Question

Why does the conductivity of a cubic metal depend on the area of its Fermi surface?

The Drude formula σ = ne²τ/m contains a carrier density and a mass. For a cubic metal with a constant mean free path λ, the Boltzmann equation is supposed to give

σ = e²λS_F/(12π³ħ),

where S_F is the area of the Fermi surface, and here both the density and the mass are gone. How is this derived, step by step? Where does the 12π³ come from? If the Fermi surface has several sheets, do the hole sheets add to the area or subtract from it? And what numbers come out for silver if its Fermi surface is approximated by a sphere?

Answer

The number of states per unit energy on a patch of Fermi surface is proportional to the area of the patch divided by the electron speed. Each of these states contributes to the conductivity in proportion to its relaxation time and the square of its speed. One power of the speed survives in the product, and it combines with the relaxation time into the mean free path. What remains is a mean free path times an area, summed over all sheets with a positive sign. The steps below establish each of these statements and fix the prefactor.

1. Conventions and premises

Units are SI. The electron charge is −e, with e > 0. The wave vector k is defined so that a Bloch state acquires the factor exp(ik·r) under a lattice translation r. An area in k-space therefore has the unit 1/m². The label b numbers the bands, and i, j stand for the components x, y, z along the cube edges. Every integral over k covers the first Brillouin zone once. The temperature is T, Boltzmann's constant is k_B, the chemical potential is μ, and its limit at T → 0 is the Fermi energy ε_F.

P1. The metal is a homogeneous, unbounded crystal at uniform temperature. Its electrons are independent fermions in bands ε_b(k). Each band holds two spin states per wave vector and satisfies ε_b(−k) = ε_b(k).

P2. The electric field E is static and uniform, and there is no magnetic field. Between collisions an electron stays in its band and obeys the semiclassical equations

v = (1/ħ)∇_k ε_b(k),   ħ dk/dt = −eE.

P3. Collisions drive the occupation f of a state toward its equilibrium value f₀ at the rate (f − f₀)/τ. The relaxation time τ = τ_b(k) is positive and even in k. It may depend on the band and on the wave vector.

P4. The response is linear: the conductivity is the coefficient of the term of first order in E in the current density.

P5. The electrons are degenerate: after linearising, we take the limit T → 0 in the Fermi function, with τ_b(k) held fixed. Near ε_F the surfaces of constant energy are smooth, v does not vanish on them, and τ varies smoothly.

P6. The metal is cubic. Each half turn about a cube axis, and each third of a turn about a body diagonal, carries every state into a state of the same energy and the same relaxation time.

P7. The local mean free path, defined by ℓ = |v|τ, has the same value λ at every point of every sheet of the Fermi surface.

The last two premises are not used before sections 6 and 7, so the results up to section 5 hold without them.

2. The current as an integral over states

Impose periodic boundary conditions on a large crystal of volume V. Each allowed wave vector then occupies the volume (2π)³/V in k-space. With two spin states per wave vector, a sum over states per unit volume of crystal becomes, as V → ∞,

(1/V) Σ_states → Σ_b ∫ 2 d³k/(2π)³ = Σ_b ∫ d³k/(4π³).   (1)

An occupied state carries the charge −e with the velocity v. The current density is therefore

J = −e Σ_b ∫ [d³k/(4π³)] v f.   (2)

In equilibrium the occupation is the Fermi function

f₀(ε) = 1/{exp[(ε − μ)/(k_BT)] + 1}.   (3)

By P1 the energy is even in k. Hence f₀ is even, while v, the gradient of an even function, is odd. The Brillouin zone is unchanged by k → −k, so the integral of v f₀ vanishes. The whole current comes from the deviation

g = f − f₀,

and f may be replaced by g in (2).

3. Solving the Boltzmann equation to first order

The Boltzmann equation equates the rate of change of f along a semiclassical trajectory to the rate of change caused by collisions. With the collision term of P3 it reads

∂f/∂t + v·∇_r f + (dk/dt)·∇_k f = −g/τ.

In the steady state the first term is zero. In a homogeneous crystal with a uniform field and temperature the second is zero as well. Inserting dk/dt from P2 leaves

−(e/ħ) E·∇_k (f₀ + g) = −g/τ.   (4)

At E = 0 this gives g = 0, so the expansion of g in powers of the field begins at first order. The term E·∇_k g is then of second order and does not contribute to the coefficient defined in P4. The first-order part of (4) is

g = (eτ/ħ) E·∇_k f₀.

The function f₀ depends on k through the energy, so the chain rule gives ∇_k f₀ = ħv ∂f₀/∂ε. Define

w(ε) = −∂f₀/∂ε,

which is positive because f₀ falls with energy. Then

g = −eτ (v·E) w(ε).   (5)

States moving against the field gain occupation, and states moving with it lose occupation, in agreement with the direction of the force −eE.

This solution conserves the number of electrons. Since τ and w are even in k and v is odd, both g and g/τ integrate to zero over the zone. The first of these facts means that the electron density, and with it μ, is unchanged at first order. The second means that the collision term neither creates nor removes electrons at that order.

Now insert (5) into (2). The two factors −e multiply to e², and the current takes the form J_i = Σ_j σ_ij E_j with

σ_ij = e² Σ_b ∫ [d³k/(4π³)] τ v_i v_j w(ε).   (6)

The tensor is symmetric in i and j. It also gives a non-negative dissipated power J·E, because the integrand of that quantity is proportional to τ(v·E)²w.

4. From a volume integral to surface integrals

The weight w depends on k through the energy, which suggests slicing the zone into surfaces of constant energy. Let S_b(ε) be the surface on which ε_b(k) = ε, and take a patch of area dS on it. The gradient ∇_k ε_b = ħv is perpendicular to the patch, so the unit normal pointing toward higher energy is

u = v/|v|.

A step dk_⊥ along u raises the energy by dε = ħ|v| dk_⊥. The piece of k-space between the patch and the neighbouring surface at ε + dε therefore has the volume

d³k = dS dk_⊥ = dS dε/(ħ|v|).   (7)

Points at which v = 0 contribute nothing to (6) and can be left out of this change of variables. Together with (1), equation (7) says that the patch holds dS/(4π³ħ|v|) states per unit energy and per unit volume of crystal.

Write v_i v_j = |v|² u_i u_j in (6). The factors that contain the speed and the relaxation time then combine as

τ v_i v_j/|v| = τ|v| u_i u_j = ℓ u_i u_j.

This is the step at which the mean free path appears. Equation (6) becomes

σ_ij = ∫ dε w(ε) K_ij(ε),   (8)

where

K_ij(ε) = [e²/(4π³ħ)] Σ_b ∫ dS ℓ u_i u_j,   (9)

and the surface integral for band b runs over S_b(ε). At fixed τ_b(k), the function K_ij does not contain the temperature, which enters (8) through w.

5. The degenerate limit

Put x = (ε − μ)/(k_BT). Differentiating (3) gives

w(ε) dε = p(x) dx,   p(x) = exp(x)/[exp(x) + 1]² = 1/[4 cosh²(x/2)].

We need three moments of p over the whole real axis. Its integral is the total drop of the Fermi function, which is 1. Its first moment is zero because p is even. For the second moment, expand p for x > 0 as the sum of (−1)^(s+1) s exp(−sx) over s = 1, 2, 3, …, and use the fact that x² exp(−sx) integrates to 2/s³ on the positive axis. Doubling to include the negative axis gives

∫ x² p(x) dx = 4(1 − 1/2² + 1/3² − …) = π²/3.

In the variable x, equation (8) reads

σ_ij = ∫ dx p(x) K_ij(μ + x k_BT).

By P5, K_ij is smooth near ε_F. We also take it to grow no faster than a power of the energy far from ε_F, so that the exponential tails of p make the integral converge. Expanding K_ij about μ and using the three moments gives the Sommerfeld expansion through second order in T:

σ_ij = K_ij(μ) + (π²/6)(k_BT)² K_ij″(μ) + …,   (10)

where primes denote derivatives with respect to energy. As T → 0 the second term vanishes and μ tends to ε_F. The conductivity is then K_ij(ε_F), that is,

σ_ij = [e²/(4π³ħ)] ∫_FS dS ℓ u_i u_j.   (11)

Here ∫_FS means the integral over the Fermi surface, summed over all its sheets in all bands. A band that lies wholly above or wholly below ε_F has no such sheet and contributes nothing.

6. What cubic symmetry does

Let R be the matrix of one of the rotations in P6. It maps the Fermi surface onto itself and preserves areas. It also preserves the speed and the relaxation time, and therefore ℓ, while it turns the normal u into Ru. Changing the integration variable in (11) from k to Rk consequently gives the matrix equation

σ = R σ Rᵀ.   (12)

Apply this to three rotations.

The half turn about the x axis sends (u_x, u_y, u_z) to (u_x, −u_y, −u_z). Equation (12) then requires σ_xy = −σ_xy and σ_xz = −σ_xz, so both components vanish.

The half turn about the y axis reverses u_x and u_z. It requires σ_yz = −σ_yz, so this component vanishes too. Since the tensor is symmetric, all its off-diagonal components are now zero.

The third of a turn about the body diagonal permutes x, y and z cyclically. It requires σ_xx = σ_yy = σ_zz.

The tensor is thus a single number times the unit matrix, and from here on σ denotes that number. The current is parallel to the field for every field direction, whatever the shape of the cubic Fermi surface.

The number σ is one third of the trace of (11). Since u is a unit vector, u_x² + u_y² + u_z² = 1, and the orientation of the patches drops out of the trace:

σ = (σ_xx + σ_yy + σ_zz)/3 = [e²/(12π³ħ)] ∫_FS ℓ dS.   (13)

7. The result

By P7, ℓ equals λ everywhere on the Fermi surface and can be taken outside the integral. What is left is the total area

S_F = ∫_FS dS = Σ_b (area of S_b(ε_F)).

Under the premises P1 to P7, therefore,

σ = e²λS_F/(12π³ħ).   (14)

The numerical factor has three sources. There is a factor 2 from spin, a factor 1/(2π)³ from the density of allowed wave vectors, and a factor 1/3 from cubic symmetry. Their product is 2/(8π³ × 3) = 1/(12π³). The units agree as well: e²/ħ is a conductance and λS_F is an inverse length, so σ comes out in siemens per metre.

In terms of the resistivity ρ = 1/σ, the same result is

ρλ = 12π³ħ/(e²S_F).   (15)

The right side contains no scattering parameter. If the scattering is changed while the bands, the Fermi energy and the premises are kept, ρ and λ change in inverse proportion and their product stays the same.

8. Consequences of the derivation

Hole sheets add to the area. On a sheet enclosing occupied states, u points out of the enclosed region. On a sheet enclosing empty states, u points into it. The integrand of (11) contains u twice and is unchanged by u → −u, so both kinds of sheet enter with the same positive sign. An electron pocket and a hole pocket of equal area make equal contributions to (14).

Each sheet is counted once. Spin is already included in (1), so the area is not doubled for it. The integral covers one Brillouin zone, so copies of a sheet in neighbouring zones are not added. Where a sheet is cut open by the zone boundary, the piece of zone face that would close it is not part of the surface ε_b(k) = ε_F, and it adds no area.

The mass drops out because λ is held fixed. Multiply all band energies, measured from ε_F, by a positive factor η. The Fermi surface stays where it is and every velocity is multiplied by η, so the factor v_i v_j in (6) is multiplied by η². The number of states per unit energy is divided by η, according to (7). At fixed λ the relaxation time λ/|v| is also divided by η. The three changes cancel.

Without P7, equation (13) still holds. It has the form (14) with λ replaced by the area average

⟨ℓ⟩ = (1/S_F) ∫_FS ℓ dS.

In particular, a constant relaxation time gives ⟨ℓ⟩ = τ⟨|v|⟩, with the speed averaged over the area in the same way. Constant τ and constant ℓ are different premises: since ℓ = |v|τ, they can hold together if and only if the speed is the same all over the Fermi surface.

Without P6, the trace of (11) can still be taken. With P7 retained, the right side of (14) then equals the mean of the three principal conductivities.

9. Two checks with different Fermi surfaces

The first check is a single parabolic band, ε = ħ²k²/(2m), whose Fermi surface is a sphere of radius k_F lying inside the zone. By (1), the electron density is

n = (4πk_F³/3)/(4π³) = k_F³/(3π²).   (16)

The area is S_F = 4πk_F², so (14) becomes

σ = e²λk_F²/(3π²ħ).   (17)

The speed on the sphere is v_F = ħk_F/m, and hence λ = ħk_Fτ/m. Inserting this into (17) and using (16) gives

σ = e²τk_F³/(3π²m) = ne²τ/m.

The Drude formula is thus the special case of (14) for a parabolic band. At fixed λ, equations (16) and (17) make σ proportional to n^(2/3).

The second check is a surface made of planes. Take a model on a simple cubic lattice of spacing d, with the three bands

ε₁ = −2γ cos(k_x d),   ε₂ = −2γ cos(k_y d),   ε₃ = −2γ cos(k_z d),

where γ > 0 and −2γ < ε_F < 2γ, and let τ = λ/|v|. The rotations of P6 leave this set of bands unchanged.

We can evaluate the volume integral (6) directly, without the argument of section 6. Bands 2 and 3 have v_x = 0 and do not contribute to σ_xx. In band 1 we have τv_x² = λ|v_x|, and the integrals over k_y and k_z supply the factor (2π/d)². This leaves

σ_xx = [e²λ/(4π³)] (2π/d)² ∫ dk_x |v_x| w.

As k_x crosses the zone, the energy runs through the band twice, and |v_x| dk_x = |dε|/ħ. The remaining integral is therefore (2/ħ)[f₀(−2γ) − f₀(2γ)], which tends to 2/ħ as T → 0. Hence

σ_xx = 2e²λ/(πħd²).

Now use the area formula instead. Each band has two flat sheets, each a square of area (2π/d)², so S_F = 6(2π/d)² = 24π²/d². Equation (14) gives e²λ × 24π²/(12π³ħd²) = 2e²λ/(πħd²), the same value.

As ε_F rises through these bands, the electron density goes from 0 to 6/d³, while the planes move without changing their area. At fixed λ the conductivity of this model is therefore independent of the electron density.

10. The meaning of λ on a sphere

For a spherical band, the first-order solution (5) and the premise P7 can be obtained from a model of the collisions. Suppose that the scattering is elastic and conserves spin. Let W(θ) dΩ′ be the rate of transitions from the direction u into the solid angle dΩ′ around the direction u′, where W depends on the directions through the angle θ between them. The forward and reverse rates are then equal. Writing f′ for the occupation at u′, the collision term with Pauli blocking is

∫ dΩ′ W(θ) [f′(1 − f) − f(1 − f′)] = ∫ dΩ′ W(θ) (g′ − g).

The products ff′ have cancelled, and f₀ has dropped out because both states have the same energy.

Try a deviation of the form (5), namely g = C u·E, with C depending on the energy. Split u′ into the part u cos θ along u and a part perpendicular to u. The perpendicular part integrates to zero over the azimuth around u, so under the integral g′ may be replaced by g cos θ. The collision term becomes −g/τ, with

1/τ = ∫ dΩ′ W(θ) (1 − cos θ).   (18)

The first-order solution therefore has the form derived from P3. Both τ and the speed are the same at all points of the sphere, so P7 holds too. The length λ = v_Fτ is a transport mean free path: each collision is weighted by 1 − cos θ, which is 0 for forward scattering and 2 for a reversal of direction.

11. The thermal correction on a sphere

For the parabolic band we can also find the leading correction to P5. Assume for this purpose that λ is independent of energy and that the electron density is fixed. Equation (17), applied to the sphere of energy ε > 0, gives for each diagonal component of (9)

K(ε) = 2me²λε/(3π²ħ³).

This is linear in ε. The term with K″ in (10) vanishes, and through second order in T the conductivity is K(μ).

To find μ, let N(ε) = (2mε)^(3/2)/(3π²ħ³) be the number of states per unit volume below the energy ε, which follows from (16). The density is the integral of N′f₀ over energy, and an integration by parts turns it into the integral of Nw. This has the form of (8), so the expansion (10) applies to it. Equating the result to the density at T = 0 gives

N(ε_F) = N(μ) + (π²/6)(k_BT)² N″(μ) + ….

To lowest order, N(μ) − N(ε_F) = (μ − ε_F)N′(ε_F), and N″/N′ = 1/(2ε). Therefore

μ = ε_F [1 − (π²/12)(k_BT/ε_F)² + …].

Since K is proportional to its argument, the conductivity at temperature T differs from (17), evaluated with the same λ, by the relative amount

δ = −(π²/12)(k_BT/ε_F)²   (19)

at this order. Any dependence of λ itself on temperature enters separately, through the factor λ in (17).

12. Numerical illustration: silver approximated by a sphere

Represent silver by a model metal with a face-centred cubic lattice and one parabolic band. The assumed parameters are a cube edge a = 0.41 nm, a valence of z = 1 conduction electron per atom, a mass ratio m/mₑ = 1, where mₑ is the free-electron mass, and a mean free path λ = 50 nm at T = 300 K. The numbers that follow belong to this model and are not measured properties of silver.

The cubic cell contains four atoms, so the electron density is

n = 4z/a³ = 5.80 × 10²⁸ m⁻³.

Equation (16) gives the radius of the Fermi sphere:

k_F = (3π²n)^(1/3) = 12.0 nm⁻¹.

The shortest reciprocal lattice vectors of this lattice are (2π/a)(±1, ±1, ±1). The nearest zone faces bisect them and lie at the distance √3·π/a = 13.3 nm⁻¹ from the zone centre. The radius k_F is 0.903 times that distance, so the sphere fits inside the zone and forms a single uncut sheet. Its area is

S_F = 4πk_F² = 1.80 × 10²¹ m⁻².

With ħ/e² = 4108 Ω, equation (15) gives

ρλ = 12π³(ħ/e²)/S_F = 8.48 × 10⁻¹⁶ Ω·m².

Neither the assumed mass nor the assumed mean free path has been used in this product.

The mass is needed for the Fermi energy, ε_F = ħ²k_F²/(2m) = 5.47 eV. At 300 K the ratio k_BT/ε_F is 0.00473, and the relative thermal correction (19) is δ = −1.84 × 10⁻⁵, smaller in magnitude than one part in 10⁴. The mass also gives the speed v_F = ħk_F/m = 1.39 × 10⁶ m/s and the relaxation time τ = λ/v_F = 3.61 × 10⁻¹⁴ s, for which the Drude expression ne²τ/m equals 5.90 × 10⁷ S/m.

The area formula (14) gives the same conductivity from S_F and the assumed λ = 50 nm, without the mass:

σ = e²λS_F/(12π³ħ) = 5.90 × 10⁷ S/m,

which corresponds to the resistivity ρ = 1.70 × 10⁻⁸ Ω·m.

The valence z is varied in the plot at fixed a = 0.41 nm, over a range in which the sphere stays inside the zone. At fixed λ = 50 nm the conductivity of the sphere follows its area and grows as z^(2/3), whereas at fixed mass and τ = 3.61 × 10⁻¹⁴ s it grows in proportion to z. The planes of section 9, taken with the same λ and the same volume per atom, d³ = a³/4, keep their area as the bands fill, so their conductivity does not change with z.

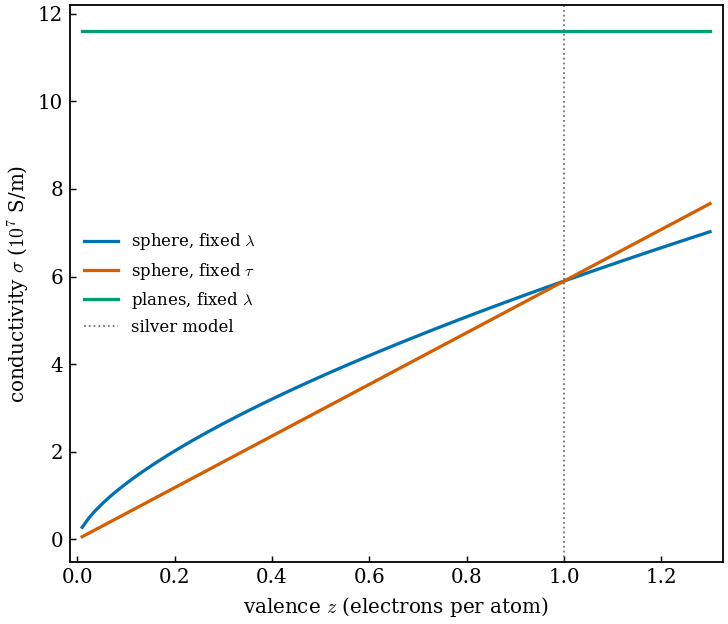

